Depth-averaged modulation of reflectance: Aspnes-Frova averaging and the phase of a buried quantum well

A modulated reflectance signal from a buried layer depends on the change in the layer's dielectric function and on the optical phase collected on the way down and back. This text derives the depth average that contains both effects and applies it to a model InGaAs quantum well under a cap.

1. Premises and conventions

Light of angular frequency ω and vacuum wavelength λ falls at normal incidence from a transparent ambient of real index n_a > 0 (z < 0) onto a half-space (z > 0). The conventions are:

- Fields vary in time as exp(−iωt), so absorption means Im ε > 0.
- The unperturbed half-space has the uniform dielectric function ε = N², with Re N > 0, Im N ≥ 0 and N ≠ n_a.
- k₀ = ω/c = 2π/λ, and K = N k₀ is the complex wavenumber in the half-space.
- A prime denotes d/dz.

The premises about the perturbation are:

- The modulation changes ε to ε + δε(z). The change is local, scalar for the polarization used, and slow enough that the light sees a static structure in each modulation state.
- δε(z) is piecewise continuous and vanishes beyond a finite depth Z. Unlimited profiles are treated by letting Z → ∞ in the first-order result.
- δε is weak, so terms of second order in it are dropped.
- The materials are nonmagnetic, and no wave returns from below Z.

If an electric field F(z) causes the change, δε(z) is the change belonging to the local field F(z).

2. An exact relation for the change in reflection

For normal incidence, Maxwell's equations reduce to one equation for the transverse electric field. In the half-space, the unperturbed field E₀ and the perturbed field E obey

E₀″ + k₀² ε E₀ = 0   (1)
E″ + k₀² [ε + δε(z)] E = 0   (2)

Both fields and their first derivatives are continuous at every interface, because E and the magnetic field, which is proportional to E′, are tangential there.

Multiply (2) by E₀, multiply (1) by E, and subtract:

E₀E″ − E E₀″ = −k₀² δε E₀E

The left side is the derivative of W = E₀E′ − E E₀′. Integration from 0 to Z gives

W(Z) − W(0) = −k₀² ∫₀^Z δε E₀E dz   (3)

At Z, both fields are proportional to exp(iKz), since no wave returns from below. Then E′ = iKE and E₀′ = iKE₀, so W(Z) = 0.

At the surface, use the ambient fields with unit incident amplitude. With reflection amplitudes r₀ and r, and k_a = n_a k₀,

E₀(0) = 1 + r₀,   E₀′(0) = i k_a (1 − r₀)
E(0) = 1 + r,   E′(0) = i k_a (1 − r)

Therefore

W(0) = i k_a [(1 + r₀)(1 − r) − (1 + r)(1 − r₀)] = 2i k_a (r₀ − r)

Inserting W(Z) and W(0) into (3) gives 2i k_a (r₀ − r) = k₀² ∫₀^Z δε E₀E dz, or

r − r₀ = [i k₀/(2n_a)] ∫₀^Z δε E₀E dz   (4)

No approximation has been made in (4). It still contains the unknown perturbed field E.

3. The first-order result

Write δε = s f(z), where s measures the strength. Starting with exp(iKz) at Z, integrate (2) back to the surface. The interval is finite and the equation is linear with a coefficient linear in s, so the solution depends analytically on s. Its incident amplitude at s = 0 is (n_a + N)/(2n_a), which is not zero. Dividing by the incident amplitude therefore gives E = E₀ + O(s).

Since (4) already contains one factor δε, replacing E by E₀ changes r at second order. The unperturbed field and reflection amplitude follow from continuity at z = 0:

E₀(z) = [2n_a/(n_a + N)] exp(iKz),   r₀ = (n_a − N)/(n_a + N)

Insertion into (4) gives

δr = [2i n_a k₀/(n_a + N)²] ∫₀^Z δε(z) exp(2iKz) dz   (5)

The factor exp(2iKz) is the product of exp(iKz) for the path down and exp(iKz) for the path back. Division by r₀ gives

δr/r₀ = [2i n_a k₀/(n_a² − ε)] ∫₀^Z δε(z) exp(2iKz) dz   (6)

The reflectance is R = r r*. To first order,

δR/R = δr/r₀ + (δr/r₀)* = 2 Re(δr/r₀)   (7)

Now define the depth average

⟨δε⟩ = −2iK ∫₀^∞ δε(z) exp(2iKz) dz   (8)

The integral in (6) equals ⟨δε⟩/(−2iK) = (i/2)⟨δε⟩/K. With K = N k₀, the prefactor becomes

2 · [2i n_a k₀/(n_a² − ε)] · (i/2)/(N k₀) = 2n_a/[N(ε − n_a²)]

The result is

δR/R = Re[(α − iβ)⟨δε⟩],   α − iβ = 2n_a/[N(ε − n_a²)]   (9)

With real α and β this reads δR/R = α Re⟨δε⟩ + β Im⟨δε⟩. The coefficients α and β belong to the unperturbed surface. The depth profile enters through ⟨δε⟩.

4. The uniform limit

The prefactor −2iK in (8) is the normalization. For constant δε down to Z,

⟨δε⟩ = δε [1 − exp(2iKZ)]

If Im K > 0, the exponential vanishes as Z → ∞ and ⟨δε⟩ = δε. Equation (9) must then agree with direct differentiation of R for a homogeneous half-space. From r₀ and N dN = dε/2,

d(ln r₀²)/dε = (1/N) [1/(N − n_a) − 1/(N + n_a)] = 2n_a/[N(ε − n_a²)]

This is the coefficient in (9).

5. When the profile mixes real and imaginary parts

Take a change that decays from the surface as δε(z) = δε₀ exp(−z/L), with L > 0. Equation (8) gives

⟨δε⟩ = −2iK δε₀/(1/L − 2iK) = δε₀/[1 + i/(2KL)]   (10)

Write K = |K| exp(iθ) with 0 ≤ θ < π/2. Then

i/(2KL) = (sin θ + i cos θ)/(2|K|L)

The imaginary part is not zero, so the factor multiplying δε₀ is complex. Re⟨δε⟩ then contains a share of Im δε₀, and Im⟨δε⟩ contains a share of Re δε₀. The size of the mixing term is set by the ratio of L to the length

1/(2|K|) = λ/(4π|N|)   (11)

Three cases show the trend:

- For L → ∞ the factor tends to 1, and the uniform result returns.
- For real K and KL = 1/2 the factor is 1/(1 + i) = (1 − i)/2, a rotation by −π/4.
- For L → 0 the factor approaches −2iKL. For real K this is a rotation by −π/2 with an amplitude proportional to L.

A short decay length therefore changes both the strength and the phase of the signal.

6. A buried quantum well

Let the change be confined to a well of width w under a cap of thickness d. Inside the well, δε(z) = δε_w is constant; elsewhere it is zero. Equation (8) becomes

⟨δε⟩ = −2iK δε_w ∫_d^(d+w) exp(2iKz) dz = δε_w exp(2iKd) [1 − exp(2iKw)]

Taking exp(iKw) out of the bracket leaves −2i sin(Kw). With the well centre at z_c = d + w/2,

⟨δε⟩ = −2i sin(Kw) exp(2iKz_c) δε_w   (12)

The three factors have separate roles. The factor 2 sin(Kw) comes from the finite width, −i is a rotation by −π/2, and exp(2iKz_c) is the round trip to the well centre. If K has an imaginary part, the last factor also attenuates the signal by exp(−2 Im K z_c).

For a transparent cap and barrier, N = n is real. Then β = 0 and α = 2n_a/[n(n² − n_a²)]. Write δε_w = δε₁ + iδε₂ and φ = 2Kz_c. Since −i exp(iφ) = sin φ − i cos φ, the real part of (12) gives

δR/R = 2α sin(Kw) [δε₁ sin φ + δε₂ cos φ]   (13)

The cap thickness thus selects which part of δε_w is read:

- φ = π/2 gives a signal proportional to δε₁.
- φ = 2π gives a signal proportional to δε₂.
- An added cap thickness λ/(8n) advances φ by π/2.
- An added cap thickness λ/(4n) advances φ by π and reverses the sign of the signal.

Two caps can separate the two parts if both wells have the same δε_w. Divide each signal by 2α sin(Kw) and call the quotients D_a and D_b, with phases φ_a and φ_b. Solving the two linear equations gives

δε₁ = (D_a cos φ_b − D_b cos φ_a)/sin(φ_a − φ_b)
δε₂ = (D_b sin φ_a − D_a sin φ_b)/sin(φ_a − φ_b)   (14)

This requires sin(Kw) ≠ 0 and sin(φ_a − φ_b) ≠ 0. Caps whose phases differ by a multiple of π do not supply two independent equations.

7. Numerical illustration: one well, two cap thicknesses

Consider a model InGaAs well of width 8 nm, read at λ = 950 nm from an ambient with n_a = 1. Cap, unperturbed well and lower barrier share an assumed real index n = 3.5. The modulation changes the well alone, by an assumed δε₁ = 0.02 and δε₂ = 0.01. Sample A has a cap of 100 nm and sample B a cap of 134 nm. The results below belong to this model.

The common quantities are

K = 2πn/λ = 0.02315 nm⁻¹
λ/(4πn) = 21.6 nm
λ/(8n) = 33.9 nm
α = 2/[n(n² − 1)] = 0.05079
2 sin(Kw) = 0.3683

Sample A:
z_c = 104 nm
φ = 275.9°
sin φ = −0.995, cos φ = 0.102
Re⟨δε⟩ = −0.00695, Im⟨δε⟩ = −0.00442
δR/R = −3.53 × 10⁻⁴

Sample B:
z_c = 138 nm
φ = 366.1°
sin φ = 0.106, cos φ = 0.994
Re⟨δε⟩ = 0.00444, Im⟨δε⟩ = −0.00694
δR/R = 2.26 × 10⁻⁴

The same change in the well produces a negative signal in A and a positive one in B. In A the larger contribution comes from δε₁; in B it comes from δε₂. Inserting δε_w directly into (9), without the depth average, would give αδε₁ = 0.00102 for both samples. That value has the wrong sign for A and the wrong magnitude for both.

Equation (13), which splits the signal into a δε₁ term and a δε₂ term, is plotted against the cap thickness d for n_a = 1, n = 3.5, w = 8 nm, λ = 950 nm, δε₁ = 0.02 and δε₂ = 0.01. The two terms oscillate with the same period but are shifted by a quarter period, so each vanishes where the other is largest in magnitude. Between the marked caps of samples A and B the total signal passes through zero, and the larger contribution changes from the δε₁ term to the δε₂ term.

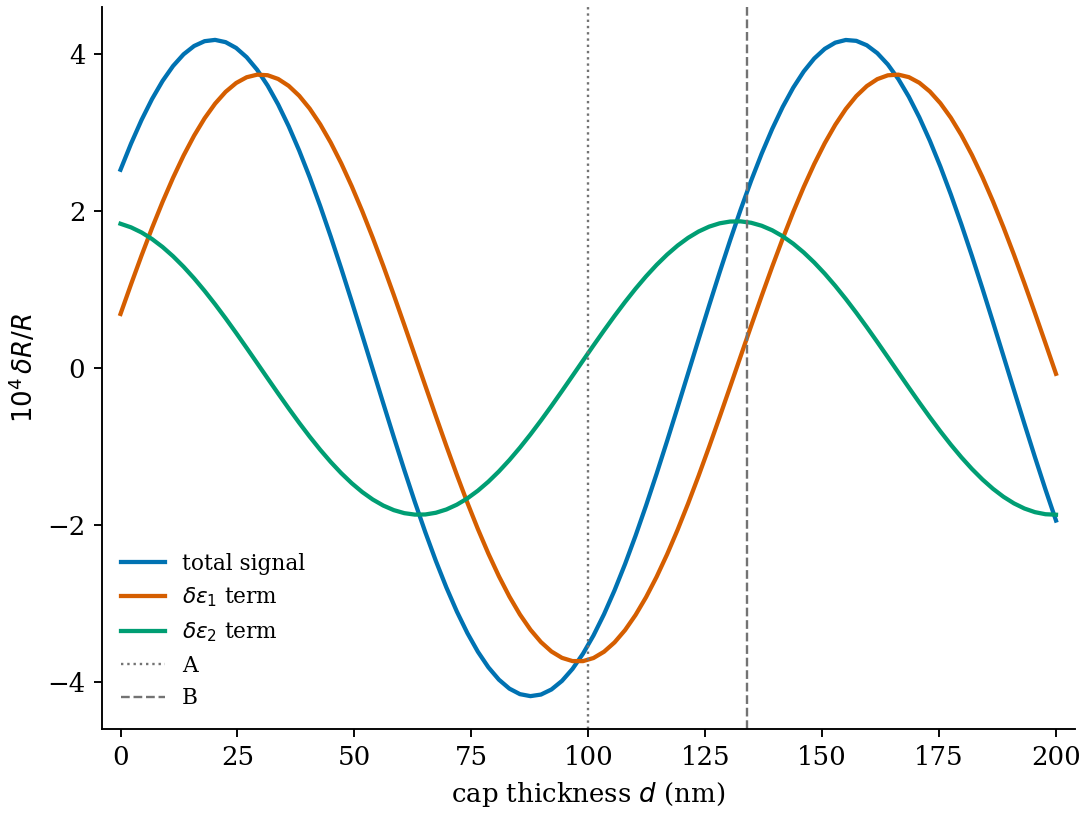

The first-order signals can be compared with the full reflectance of the stack. Let n_w = √(n² + δε_w), ρ = (n − n_w)/(n + n_w) and p = exp(2ik₀n_w w). The Airy formula for a layer, applied first to the well and then to the cap, gives

r_w = ρ(1 − p)/(1 − ρ²p)
r = [r₀ + r_w exp(2iKd)]/[1 + r₀r_w exp(2iKd)]

The relative change |r|²/|r₀|² − 1 is −3.53 × 10⁻⁴ for A and 2.26 × 10⁻⁴ for B. They differ from the values of (13) by 0.026% and 0.041%.

Treating these two full-stack values as readings and applying (14) returns δε₁ = 0.0200 and δε₂ = 0.0100. The two cap thicknesses therefore recover both parts of the assumed change, with relative errors of 0.021% and 0.054%.